\textbf{Student.} I have the dipole resonance of electrons in a parabolic well, calculated with a local kernel of Gross--Kohn form. The line is shifted and broadened. I want to infer the parameters of the kernel from it, and to read the width as the decay rate of the mode.

\textbf{Lecturer.} State the system and the data first.

\textbf{Student.} It is a model semiconductor at zero temperature and without magnetic field, with an assumed effective mass $m=0.07\,m_e$ and an assumed relative permittivity $\epsilon=13$. The electrons move freely in the plane and are confined by $m\omega_0^2z^2/2$, with $\hbar\omega_0=10$ meV. The ground-state density $n_0(z)$, taken in the local density approximation, has a plateau $n_b$, and the sheet density $N_s=n_bL$ defines the slab width $L$. Perturbations vary as $e^{-i\omega t}$. The resonance is a pole at $\omega_0+\delta\omega$, and I write $\hbar\delta\omega=\Delta-iG$, so that $\Delta$ is the shift and $G$ the half width. These values for three fillings are made for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
$L$ (nm) & $\Delta$ (meV) & $G$ (meV)\\
\hline
80 & 0.018 & 0.033\\
120 & 0.013 & 0.021\\
160 & 0.010 & 0.017
\end{tabular}
\end{center}

Each $\Delta$ and $G$ has an independent error of standard deviation $\sigma=0.001$ meV. A further made-up reading, independent of these, is the decay length of the density at the edges, $w=4.0\pm0.2$ nm, common to the three slabs. The other quantities carry no error.

\textbf{Lecturer.} Before fitting, find what the kernel has to satisfy. Take any ground state in a potential $v_0(z)$, displace it by $X(t)$ with $X(0)=\dot X(0)=0$, and give each electron the momentum $m\dot X$. The interaction depends on differences of positions and is unchanged. Up to a time-dependent phase, the moving state solves the Schr\"odinger equation in the potential
\begin{equation}
v(z,t)=v_0\bigl(z-X(t)\bigr)-m\ddot X(t)\,z ,
\label{eq:move}
\end{equation}
whose last term cancels the inertial force in the moving frame. Its density is $n_0(z-X)$.

\textbf{Student.} That concerns the interacting electrons. Why should it restrict the exchange-correlation potential?

\textbf{Lecturer.} Because the Kohn--Sham electrons have the same mass and the same moving density, so their potential acquires the same term $-m\ddot Xz$. By the Runge--Gross theorem, whose conditions we assume, the density and the initial state fix each potential up to a function of time. Subtract the external potential from the Kohn--Sham potential, and the inertial terms cancel. Subtract also the Hartree potential, which moves with the density. What remains is $v_{xc}(z,t)=v_{xc,0}(z-X)$, up to a function of time.

Now linearise, with a prime for $d/dz$. The changes are $\delta n=-Xn_0'$ and $\delta v_{xc}=-Xv_{xc,0}'$. The kernel, integrated over the plane, is defined by $\delta v_{xc}(z)=\int f_{xc}(z,z_1,\omega)\,\delta n(z_1)\,dz_1$. Hence, at every frequency,
\begin{equation}
\int f_{xc}(z,z_1,\omega)\,n_0'(z_1)\,dz_1=v_{xc,0}'(z)+C(\omega),
\label{eq:rule}
\end{equation}
where $C$ is independent of $z$.

\textbf{Student.} An arbitrary $C(\omega)$ could hide the frequency dependence.

\textbf{Lecturer.} Multiply by $n_0'(z)$ and integrate. The density vanishes far away on both sides, so $\int n_0'\,dz=0$ and $C$ drops out:
\begin{equation}
S(\omega)\equiv\iint n_0'(z)\,f_{xc}(z,z_1,\omega)\,n_0'(z_1)\,dz\,dz_1=\int n_0'\,v_{xc,0}'\,dz\equiv S_0 .
\label{eq:double}
\end{equation}
The right side contains no frequency. For an approximate kernel, call $V(\omega)=S(\omega)-S_0$ the violation. The net exchange-correlation force per area is $-\int n\,v_{xc}'\,dz$. Insert the rigid displacement and integrate by parts: to first order the force is $X(S_0-S)=-XV$. So \eqref{eq:double} says that the electrons exert no net force on themselves, which is why it is the zero-force sum rule.

\textbf{Student.} Then a local kernel ought to fail whether it is dynamic or not.

\textbf{Lecturer.} Try it. Write
\begin{equation}
f_{xc}(z,z_1,\omega)=\delta(z-z_1)\bigl[f_0(n_0(z))+f_{\rm dyn}(n_0(z),\omega)\bigr],
\label{eq:local}
\end{equation}
with $f_0=dv_{xc}/dn$ for the uniform gas. The adiabatic local density approximation, ALDA, has $f_{\rm dyn}=0$. It obeys \eqref{eq:rule} identically, since $f_0n_0'=v_{xc,0}'$ is the chain rule. A dynamic part would have to satisfy $f_{\rm dyn}n_0'=C$. At the centre of the symmetric well $n_0'=0$, so $C=0$, and $f_{\rm dyn}$ would have to vanish wherever the density has a slope. A local kernel that depends on frequency there breaks the rule, with
\begin{equation}
V(\omega)=\int n_0'(z)^2\,f_{\rm dyn}(n_0(z),\omega)\,dz .
\label{eq:viol}
\end{equation}

\textbf{Student.} But my kernel has an imaginary part in order to describe damping. Why should this mode not be damped?

\textbf{Lecturer.} Put the parabola into \eqref{eq:move}. Up to a function of time you get the same parabola plus $-Fz$, with $F=m(\ddot X+\omega_0^2X)$. A uniform force $F$ per electron therefore moves the density rigidly, with the response
\begin{equation}
\alpha_0(\omega)=\frac{X}{F}=\frac{1}{m(\omega_0^2-\omega^2)} .
\label{eq:alpha}
\end{equation}
The pole is at $\omega_0$ and is real, whatever the interaction. The same holds in the ALDA, whose potential moves with the density. Your $\Delta$ and $G$ are both produced by $f_{\rm dyn}$, which responds to the local change $-Xn_0'$ whether it comes from a compression or from a translation.

\textbf{Student.} Once $f_{\rm dyn}$ acts, the motion need not stay rigid. How can $V$ determine the pole?

\textbf{Lecturer.} It does so to first order. Let $\chi_A$ be the ALDA density response. The Dyson equation for the full kernel is $\chi=\chi_A+\chi_Af_{\rm dyn}\chi$, products meaning integrals over position. The response of the centre of mass is $\alpha=-N_s^{-1}\iint z\,\chi(z,z_1)\,z_1\,dz\,dz_1$. The rigid solution says that $\int\chi_A(z,z_1)\,z_1\,dz_1=\alpha_0n_0'(z)$, and without a magnetic field $\chi_A$ is symmetric in its positions. One iteration of the Dyson equation then gives $\alpha=\alpha_0-V\alpha_0^2/N_s$, or, to the same order,
\begin{equation}
\frac1\alpha=m(\omega_0^2-\omega^2)+\frac{V(\omega)}{N_s},
\qquad
\delta\omega=\frac{V(\omega_0)}{2\omega_0\,mN_s}.
\label{eq:shift}
\end{equation}
We take the mode to be nondegenerate and read your table as this first-order displacement of its pole.

\textbf{Student.} Then I need the kernel and the profile explicitly. The Gross--Kohn form has an imaginary part proportional to $\omega/(1+\omega^2\tau^2)^{5/4}$. What is the real part?

\textbf{Lecturer.} Causality fixes it. Write $f_{\rm dyn}=D(n)\,h(\omega\tau)$, with
\begin{equation}
h(x)=\frac{x}{(1+x^2)^{5/4}}\Bigl[\tfrac32 J(x)-i\gamma\Bigr],
\qquad
J(x)=\int_0^x(1+t^2)^{1/4}\,dt .
\label{eq:h}
\end{equation}
This must be analytic in the upper half plane, where the prefactor has a branch point at $x=i$. Choose
\begin{equation}
\gamma=\frac32\int_0^1(1-t^2)^{1/4}\,dt=1.311.
\end{equation}
The bracket then equals $\frac32\int_i^x(1+t^2)^{1/4}dt$, which is $(x-i)^{5/4}$ times a function analytic at $i$, and the branch point cancels. Also $h(0)=0$, and $h\to1$ at large $x$ because $J$ grows as $\frac23x^{3/2}$. So $D$ is the difference between the kernel at infinite and at zero frequency.

As model assumptions, take the same $\tau$ at every density and $D(n)=(U/n_b)(n_b/n)^{2/3}$. The energy $U$ and the time $\tau$ are your unknowns. Represent the density by
\begin{equation}
n_0=n_bu,\qquad u=\frac{1}{1+e^{(|z|-L/2)/w}},
\end{equation}
in the wide limit $L\gg w$, where $u$ runs from 1 to 0 across each edge. Since $|u'|=u(1-u)/w$, each edge contributes to \eqref{eq:viol} through $\int_0^1u^{1/3}(1-u)\,du=9/28$. The two together give
\begin{equation}
V(\omega)=\frac{9}{14}\,\frac{n_bU}{w}\,h(\omega\tau).
\label{eq:V}
\end{equation}
From here on let $x=\omega_0\tau$, and define $\ell=\sqrt{\hbar/m\omega_0}=10.4$ nm. Equation \eqref{eq:shift} becomes
\begin{equation}
\Delta-iG=\frac{P-iQ}{L},
\qquad
P-iQ=\frac{9}{28}\,\frac{\ell^2U}{w}\,h(x).
\label{eq:forward}
\end{equation}

\textbf{Student.} So my six numbers reduce to two. Least squares with equal weights gives
\begin{equation}
P=\frac{\sum_j\Delta_j/L_j}{\sum_jL_j^{-2}},\qquad
Q=\frac{\sum_jG_j/L_j}{\sum_jL_j^{-2}},\qquad
s=\frac{\sigma}{\sqrt{\sum_jL_j^{-2}}},
\end{equation}
where $s$ is the standard deviation of each, found by adding the variances of the terms. I get $P=1.50$ meV\,nm, $Q=2.62$ meV\,nm and $s=0.06$ meV\,nm. The squared residuals sum to $2.3\,\sigma^2$, below the $4\sigma^2$ expected for four degrees of freedom. Does that confirm the Gross--Kohn form?

\textbf{Lecturer.} No. Any local kernel gives the $1/L$ law for edges of fixed shape, because \eqref{eq:viol} receives nothing from the plateau while $N_s$ grows as $L$. The frequency dependence is a premise of the inversion. Given that premise, the ratio of shift to half width removes $U$ and $w$:
\begin{equation}
\rho\equiv\frac PQ=\frac{3}{2\gamma}\,J(x).
\label{eq:ratio}
\end{equation}
The integrand of $J$ is at least 1, so $J$ rises monotonically from zero without bound, and each positive $\rho$ has one solution $x$. With $A=\sqrt{P^2+Q^2}$, the modulus of \eqref{eq:forward} then gives
\begin{equation}
U=\frac{28}{9}\,\frac{wA}{\ell^2|h|},
\qquad
|h|=\frac{\gamma x\sqrt{1+\rho^2}}{(1+x^2)^{5/4}} .
\label{eq:U}
\end{equation}

\textbf{Student.} The data give $\rho=0.571$, hence $x=0.489$ and $|h|=0.565$. Then $\tau=32.2$ fs and $U=0.61$ meV. But $\rho$ and $A$ come from the same two numbers, so I doubt that their errors can be treated as independent.

\textbf{Lecturer.} To first order in the errors they can. Put $P=A\sin\theta$ and $Q=A\cos\theta$, so that $\rho=\tan\theta$. The pair $(dA,\,A\,d\theta)$ is an orthogonal transform of $(dP,dQ)$, whose members are independent and have equal variance. Thus $d\ln A$ and $d\theta$ are uncorrelated, each with standard deviation $\eta=s/A=0.020$.

Differentiate \eqref{eq:ratio}, using $d\rho=(1+\rho^2)\,d\theta$:
\begin{equation}
d\ln\tau=K\,d\theta,
\qquad
K=\frac{2\gamma(1+\rho^2)}{3x(1+x^2)^{1/4}} .
\end{equation}
In \eqref{eq:U}, the factor $\sqrt{1+\rho^2}$ contributes $\rho\,d\theta$ to $d\ln|h|$, and the factors containing $x$ contribute $[1-\frac52x^2/(1+x^2)]\,d\ln x$. Therefore
\begin{equation}
d\ln U=d\ln A+d\ln w-M\,d\theta,
\qquad
M=\rho+K\,\frac{2-3x^2}{2(1+x^2)} .
\end{equation}
With $\sigma_w$ the error of $w$, adding variances yields
\begin{equation}
\frac{\sigma_\tau}{\tau}=K\eta,
\qquad
\frac{\sigma_U}{U}=\sqrt{(1+M^2)\,\eta^2+\frac{\sigma_w^2}{w^2}} .
\end{equation}
The inferred parameters are correlated, since both contain $d\theta$. The covariance of their logarithms is $-KM\eta^2$, and the correlation coefficient is $-M\eta\,U/\sigma_U$.

\textbf{Student.} Here $K=2.24$ and $M=1.73$, so
\begin{equation}
\tau=(32.2\pm1.5)\ \mathrm{fs},
\qquad
U=(0.61\pm0.04)\ \mathrm{meV},
\end{equation}
with a correlation coefficient of $-0.55$. The edge length contributes 5.0\% to the relative error of $U$, more than the 4.1\% from the line. Could I drop that reading and fit $w$ too?

\textbf{Lecturer.} No: $U$ and $w$ enter \eqref{eq:forward} as $U/w$, and further fillings cannot separate them. A second degeneracy appears at low frequency. As $x\to0$, both $K$ and $M$ grow as $2\gamma/3x$, while $K-M\to0$. At fixed $\eta$ the errors of $U$ and $\tau$ then grow, although the product $U\tau$ stays determined.

\textbf{Student.} I still question whether the violation matters. Compared with the restoring force of the well, it is $|V|/(mN_s\omega_0^2)=(2/\hbar\omega_0)(A/L)$. That is 0.75\% for my narrowest slab and 0.38\% for the widest, and it tends to zero with $1/L$.

\textbf{Lecturer.} It falls because the same spurious force is shared among more electrons. The violation itself follows from \eqref{eq:shift} and your fit as $V(\omega_0)=2n_b(P-iQ)/\ell^2$, independent of $L$. Compare it with the value $S_0$ that the sum rule prescribes. For the static potential of the model, assume the local exchange potential of the uniform gas, and fix the plateau by letting the Hartree curvature cancel that of the well. In SI units,
\begin{equation}
v_{xc}(n)=-\frac{e^2}{4\pi\epsilon\epsilon_0}\Bigl(\frac{3n}{\pi}\Bigr)^{1/3},
\qquad
n_b=\frac{\epsilon\epsilon_0m\omega_0^2}{e^2}.
\end{equation}
This gives $n_b^{-1/3}=24.7$ nm and $n_bf_0(n_b)=v_{xc}(n_b)/3=-1.47$ meV. Since $f_0$ varies as $n^{-2/3}$, the integral that led to \eqref{eq:V} also gives $S_0=\frac{9}{14}n_b^2f_0(n_b)/w$. Hence
\begin{equation}
\left|\frac{V(\omega_0)}{S_0}\right|=\frac{28}{9}\,\frac{wA}{\ell^2\,n_b|f_0(n_b)|}=0.235\pm0.013.
\end{equation}
The angle $\theta$ does not enter, so the relative error is $\sqrt{\eta^2+\sigma_w^2/w^2}$.

\textbf{Student.} So in this model the kernel misses the sum rule by more than a fifth, however wide I make the slab.

\textbf{Lecturer.} Yes. Your shifts and widths determine $\tau$ and $U/w$ for the kernel that produced them. The width is no decay rate of the interacting electrons in the parabola: by \eqref{eq:alpha} their dipole mode has $\Delta=G=0$ at every filling.

How far does your calculated line lie from this exact result? The plot shows your shifts and half widths against the slab width, at fixed $\hbar\omega_0=10$ meV and fixed edge shape, with the fits $P/L$ and $Q/L$ for $P=1.50$ meV\,nm and $Q=2.62$ meV\,nm. Both curves approach the exact value zero only as $1/L$, while the violation $V(\omega_0)$ that produces them stays the same.

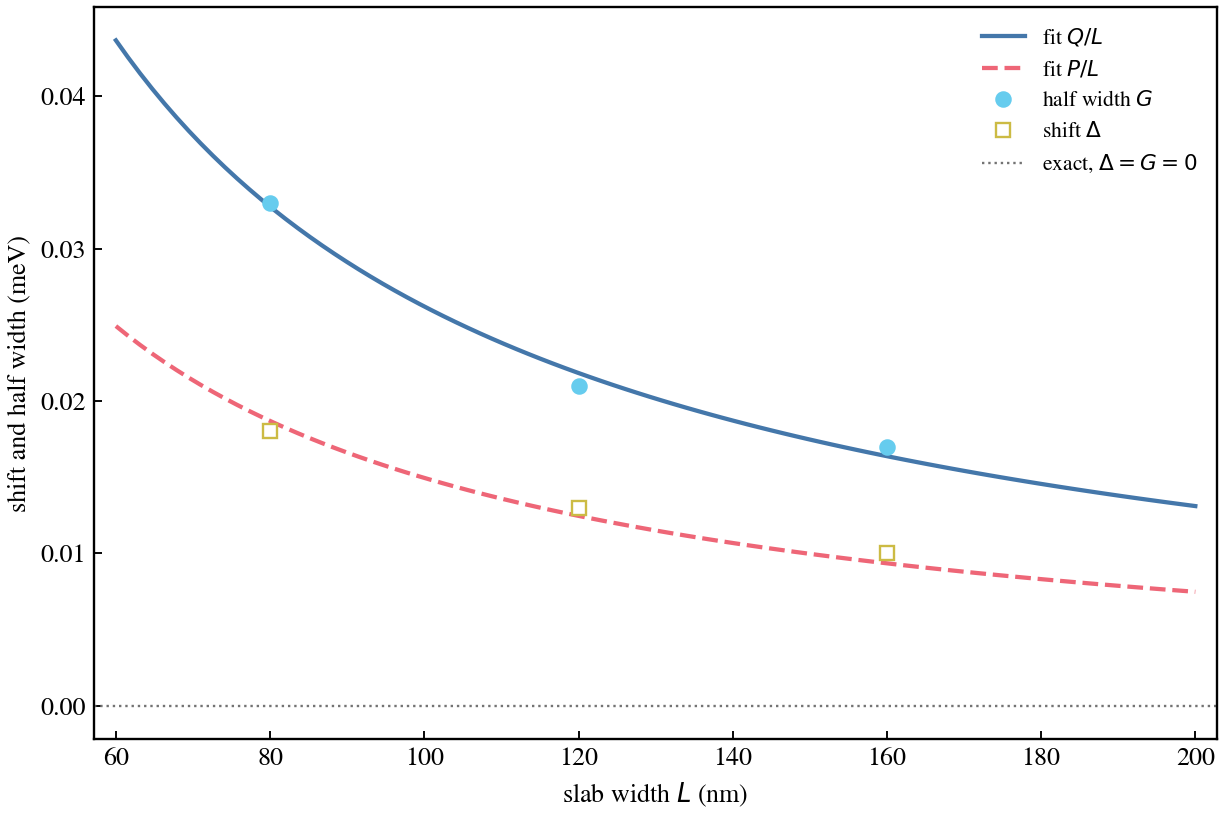

